# Charge sharing with unequal source and drain depletion widths: solution key

## Question

A silicon n-channel MOSFET has a uniformly doped p-type body with acceptor density $N$, junction depth $x_j$, channel length $L$ and oxide capacitance per area $C_{ox}$. Source and body are grounded and the drain is at $V_{ds}\ge 0$.

(a) Find the threshold shift $\Delta V_t$ relative to a long channel from a static balance of charge. [8]

(b) Find it again by following how charge passes from the gate to the junctions as the junction voltages grow. [8]

(c) State what each route assumes. [4]

(d) Evaluate the result for a model device at 77 K, and find how drain-induced barrier lowering (DIBL) depends on $L$. [5]

## Conventions

The coordinate $x$ runs along the silicon surface from the metallurgical source edge at $x=0$ to the drain edge at $x=L$, and $z$ points down into the body. Charges are counted per unit device width. The elementary charge $q$ is positive, $\varepsilon$ is the permittivity of silicon, and potentials are measured from the neutral body.

Threshold is the condition that the surface potential equals $2\phi_F$, with $\phi_F>0$ the Fermi potential of the body. The built-in potential of the source and drain junctions is $V_{bi}$, with $V_{bi}\ge 2\phi_F$. The shift is $\Delta V_t=V_t-V_{t,\infty}$, so a negative value means a lower threshold than in the long channel.

Five lengths are used:

$$W_m=\sqrt{\frac{2\varepsilon(2\phi_F)}{qN}},\qquad W_S=\sqrt{\frac{2\varepsilon V_{bi}}{qN}},\qquad W_D=\sqrt{\frac{2\varepsilon(V_{bi}+V_{ds})}{qN}},$$

$$y_S=\sqrt{\frac{2\varepsilon(V_{bi}-2\phi_F)}{qN}},\qquad y_D=\sqrt{\frac{2\varepsilon(V_{bi}+V_{ds}-2\phi_F)}{qN}}.$$

$W_m$ is the depletion depth under the gate. $W_S$ and $W_D$ are the full junction depletion widths. $y_S$ and $y_D$ are the widths that would support the potential steps between the junctions and the channel surface. The definitions give

$$W_S^2-W_m^2=y_S^2,\qquad W_D^2-W_m^2=y_D^2 .$$

**Result to be derived:**

$$\boxed{\Delta V_t=-\frac{qNW_m}{C_{ox}}\,\frac{x_j}{2L}\left[\sqrt{1+\frac{2W_S}{x_j}+\frac{y_S^2}{x_j^2}}+\sqrt{1+\frac{2W_D}{x_j}+\frac{y_D^2}{x_j^2}}-2\right]}$$

The model geometry is as follows. Each junction has a quarter-circle profile of radius $x_j$, centred on the surface at $x=-x_j$ for the source and at $x=L+x_j$ for the drain. Each junction depletion edge is a concentric arc of radius $x_j+W_S$ or $x_j+W_D$. The gate depletion edge is the line $z=W_m$. A straight line from each metallurgical edge at the surface to the point where the arc meets $z=W_m$ divides the acceptor charge: the gate balances the charge between the two lines, and the junctions balance the rest. The arcs do not meet under the channel, which requires $W_S+W_D<L$.

## (a) First route: static charge balance

**Step 1: depletion widths.** Let $s$ be the distance from a plane depletion boundary held at potential $U$. With fully ionised acceptors and no mobile charge, Poisson's equation is

$$\frac{d^2\varphi}{ds^2}=\frac{qN}{\varepsilon}.$$

Potential and field vanish at the depletion edge $s=W$, so

$$\varphi(s)=\frac{qN}{2\varepsilon}(W-s)^2,\qquad U=\varphi(0)=\frac{qNW^2}{2\varepsilon}.$$

Setting $U=2\phi_F$, $V_{bi}$ and $V_{bi}+V_{ds}$ gives $W_m$, $W_S$ and $W_D$. [2]

**Step 2: lower corners.** Let the source arc meet $z=W_m$ at $x=\Delta_S$. This point lies at distance $x_j+W_S$ from the centre of the arc, so Pythagoras' theorem gives

$$(x_j+\Delta_S)^2+W_m^2=(x_j+W_S)^2 .$$

The corner lies to the right of the centre, so the positive root applies:

$$\Delta_S=\sqrt{(x_j+W_S)^2-W_m^2}-x_j .$$

Expanding the square and using $W_S^2-W_m^2=y_S^2$ gives

$$\Delta_S=x_j\left[\sqrt{1+\frac{2W_S}{x_j}+\frac{y_S^2}{x_j^2}}-1\right].$$

The drain corner lies at $x=L-\Delta_D$. By the mirror image of the same construction,

$$\Delta_D=x_j\left[\sqrt{1+\frac{2W_D}{x_j}+\frac{y_D^2}{x_j^2}}-1\right].$$

Both offsets are positive. They also satisfy $\Delta_S<W_S$ and $\Delta_D<W_D$, because removing $W_m^2$ under the root lowers it. Hence $W_S+W_D<L$ implies $\Delta_S+\Delta_D<L$, and the two dividing lines do not cross within the depletion depth. [3]

**Step 3: charge balanced by the gate.** The region between the dividing lines is a trapezoid with upper side $L$, lower side $L-\Delta_S-\Delta_D$ and height $W_m$. The magnitude of its acceptor charge is

$$Q=qN\int_0^{W_m}\left[L-(\Delta_S+\Delta_D)\frac{z}{W_m}\right]dz
=qNW_m\left[L-\frac{\Delta_S+\Delta_D}{2}\right].$$

**Step 4: threshold.** The oxide separates two equipotentials, the gate and the channel surface at $2\phi_F$. With no fringing field, its voltage is $Q/(C_{ox}L)$. The inversion charge is set to zero at threshold, and fixed oxide charge is contained in the flat-band voltage $V_{FB}$. Then

$$V_t=V_{FB}+2\phi_F+\frac{qNW_m}{C_{ox}}\left[1-\frac{\Delta_S+\Delta_D}{2L}\right].$$

As $L\to\infty$ the bracket tends to 1, which gives $V_{t,\infty}$. Subtraction leaves

$$\Delta V_t=-\frac{qNW_m}{C_{ox}}\,\frac{\Delta_S+\Delta_D}{2L}.$$

Inserting the two offsets gives the boxed result. [3]

**Check.** If $V_{ds}=0$ and $V_{bi}=2\phi_F$, then $y_S=y_D=0$ and $W_S=W_D=W_m$. The result becomes

$$\Delta V_t=-\frac{qNW_m}{C_{ox}}\frac{x_j}{L}\left[\sqrt{1+\frac{2W_m}{x_j}}-1\right].$$

Charge sharing therefore remains when the potential step along the surface vanishes.

## (b) Second route: charge transfer along a path of junction voltages

This route constructs no trapezoid and solves no boundary-value problem for the potential. It starts from a state with zero shift and adds up small transfers of charge. The junction voltage $U$ is a path variable, while the surface potential $2\phi_F$ and the depth $W_m$ stay fixed.

**Step 1: growth of a depletion layer.** Let a layer of width $W$ widen by $dW$. The newly uncovered acceptor charge raises the field throughout the existing layer by $qN\,dW/\varepsilon$. To first order the voltage across the layer therefore rises by

$$dU=\frac{qNW}{\varepsilon}\,dW .$$

Summing from zero width gives $U=qNW^2/2\varepsilon$, and hence the widths listed under the conventions. [1]

**Step 2: starting state.** Choose the junction width $W_0$ for which the arc passes through the point at depth $W_m$ directly below the metallurgical edge:

$$W_0=\sqrt{x_j^2+W_m^2}-x_j .$$

The dividing lines are then vertical. The gate balances the charge $qNW_mL$, as in the one-dimensional long channel, so the threshold shift is zero. Since $\sqrt{x_j^2+W_m^2}<x_j+W_m$, it follows that $W_0<W_m\le W_S\le W_D$. Both junctions reach their final states by growing. [1]

**Step 3: motion of a corner.** Let $\theta$ be the angle between the surface and the radius from the arc's centre to the corner. The depth of the corner fixes

$$\sin\theta=\frac{W_m}{x_j+W},\qquad 0<\theta<\frac{\pi}{2}.$$

When the arc advances by $dW$ along its normal, the corner slides along $z=W_m$ by $d\Delta$. The component of this displacement along the normal must equal the advance of the arc:

$$\cos\theta\,d\Delta=dW .$$

Differentiating $x_j+W=W_m/\sin\theta$ gives $dW=-W_m\cos\theta\,d\theta/\sin^2\theta$. Therefore

$$d\Delta=-\frac{W_m\,d\theta}{\sin^2\theta}=d\,(W_m\cot\theta). \qquad [2]$$

**Step 4: charge handed over.** The dividing line turns about its fixed end at the surface. In one small step it sweeps a triangle with base $d\Delta$ and height $W_m$. The gate loses the charge

$$dQ=-\tfrac12\,qNW_m\,d\Delta .$$

At fixed surface potential and flat-band voltage, the gate voltage changes by the change in oxide voltage:

$$dV_t=\frac{dQ}{C_{ox}L}=-\frac{qNW_m}{2C_{ox}L}\,d\Delta. \qquad [2]$$

**Step 5: summation.** In the starting state $\Delta=0$ and $\cot\theta_0=x_j/W_m$. Integrating to the final source width gives

$$\Delta_S=W_m\cot\theta_S-x_j .$$

Since $\cot\theta_S=\sqrt{1/\sin^2\theta_S-1}$ and $\sin\theta_S=W_m/(x_j+W_S)$,

$$W_m\cot\theta_S=\sqrt{(x_j+W_S)^2-W_m^2}
=x_j\sqrt{1+\frac{2W_S}{x_j}+\frac{y_S^2}{x_j^2}} .$$

The drain contributes the same expression with $W_D$ and $y_D$. The areas swept at the two ends do not overlap because $\Delta_S+\Delta_D<L$, so the transfers add:

$$\Delta V_t=-\frac{qNW_m}{2C_{ox}L}\left(W_m\cot\theta_S+W_m\cot\theta_D-2x_j\right).$$

Taking out the factor $x_j$ gives the boxed result. [2]

**Drain slope.** For the drain, $dU=dV_{ds}$. Steps 1, 3 and 4 combine to

$$\frac{dV_t}{dV_{ds}}=-\frac{\varepsilon}{2C_{ox}L}\,\frac{W_m}{W_D}\,\frac{x_j+W_D}{\sqrt{(x_j+W_D)^2-W_m^2}} .$$

The factors $1/W_D$ and $(x_j+W_D)/\sqrt{(x_j+W_D)^2-W_m^2}$ both decrease as $W_D$ grows. The magnitude of the slope therefore falls with increasing drain voltage.

## (c) What each route assumes

**Both routes** assume: [2]

- uniform doping, full ionisation inside the depletion regions and abrupt depletion edges;
- negligible depletion inside the source and drain, so that the whole junction voltage falls in the body;
- plane-junction widths applied along the normals of the curved junctions;
- a uniform surface potential $2\phi_F$ and a uniform depth $W_m$ from source to drain at threshold;
- straight dividing lines that start at the metallurgical edges;
- zero inversion charge at threshold and no fringing field in the oxide;
- $V_{bi}\ge 2\phi_F$, $V_{ds}\ge0$ and $W_S+W_D<L$.

**The first route** uses the final state alone. It takes the widths from Poisson's equation with its edge conditions, and it applies Gauss's law once to the whole gate-controlled region. It needs no intermediate bias. [1]

**The second route** further assumes that the depletion edges move continuously with $U$ while $2\phi_F$ and $W_m$ are held fixed. It also needs the starting state of zero shift. The path is a device of calculation, and its intermediate states need not be operating states of the transistor. In return, the route yields the drain slope directly. [1]

The routes differ in method and share the rule that divides the charge. Their agreement confirms the algebra and does not test that rule.

## (d) Evaluation at 77 K

**Data.** The model device has $N$ = 3 × 10¹⁷ cm⁻³, $x_j$ = 50 nm, $L$ = 250 nm, an oxide thickness of 3 nm and $V_{ds}$ = 1 V. The relative permittivity of the oxide is assumed to be 3.9. For silicon the compiled static dielectric constant 11.7 (300 K; Ioffe Institute) is used, and it is assumed to hold unchanged at 77 K.

Temperature enters through two potentials. The cold set assumes $V_{bi}$ = 1.12 V and $\phi_F$ = 0.55 V. The reference set, for 300 K, assumes $V_{bi}$ = 1.0 V and $\phi_F$ = 0.44 V.

| Quantity | Cold set | Reference set |
|---|---|---|
| $W_m$ (nm) | 68.9 | 61.6 |
| $W_S$ (nm) | 69.5 | 65.7 |
| $W_D$ (nm) | 95.6 | 92.8 |
| $y_S$ (nm) | 9.28 | 22.7 |
| $y_D$ (nm) | 66.3 | 69.5 |
| $\Delta_S$ (nm) | 47.6 | 47.9 |
| $\Delta_D$ (nm) | 78.3 | 78.9 |
| $\Delta V_t$ at zero drain voltage (mV) | −54.8 | −49.3 |
| $\Delta V_t$ at $V_{ds}$ (mV) | −72.4 | −65.2 |

In both sets $V_{bi}>2\phi_F$ and $W_S+W_D<L$, so the conditions of the derivation hold. [2]

**Effect of the raised potentials.** Raising $V_{bi}$ at fixed $\phi_F$ increases the junction widths and the surface steps, and so increases both offsets. Raising $\phi_F$ at fixed $V_{bi}$ reduces $y_S$ and $y_D$, and so reduces both offsets, while it increases $W_m$ in the prefactor. With the values assumed here, the offsets are slightly smaller in the cold set, but the larger $W_m$ outweighs this. The threshold reduction at $V_{ds}$ is therefore larger in the cold set. [1]

**DIBL.** Define DIBL as the threshold at zero drain voltage minus the threshold at $V_{ds}$. The source term cancels:

$$V_t(0)-V_t(V_{ds})=\frac{qNW_m}{2C_{ox}L}\left[\sqrt{(x_j+W_D)^2-W_m^2}-\sqrt{(x_j+W_S)^2-W_m^2}\right].$$

The bracket and $W_m$ do not contain $L$. At fixed doping, junction depth, oxide and voltages, DIBL therefore varies as $1/L$ as long as $W_S+W_D<L$.

The plot below shows $\Delta V_t$ against $L$ for the cold set at zero drain voltage and at $V_{ds}$ = 1 V, with $N$ = 3 × 10¹⁷ cm⁻³, $x_j$ = 50 nm and an oxide thickness of 3 nm held fixed. Both curves approach zero as the channel lengthens, and the vertical gap between them, which is the DIBL, shrinks in the same proportion.

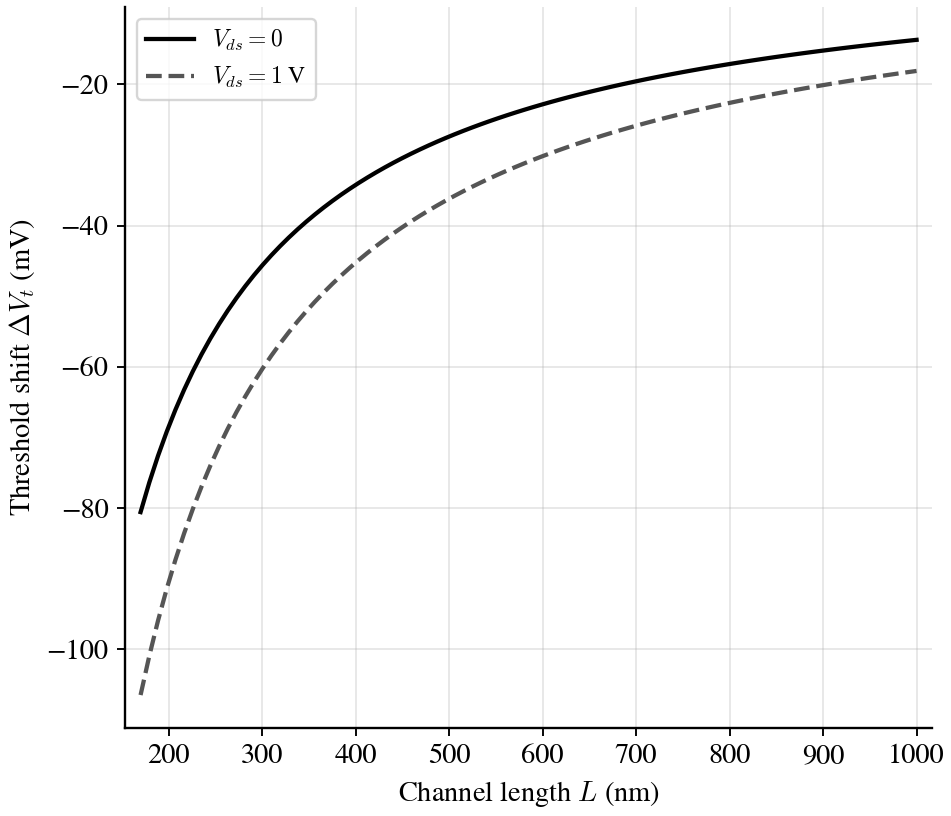

For the cold set, DIBL is 17.6 mV at $L$ = 250 nm and 8.81 mV at $L$ = 500 nm. The reference set gives 15.9 mV at the shorter length. The magnitude of the drain slope in the cold device at the shorter length falls from 21.8 mV/V at zero drain voltage to 14.7 mV/V at $V_{ds}$. [2]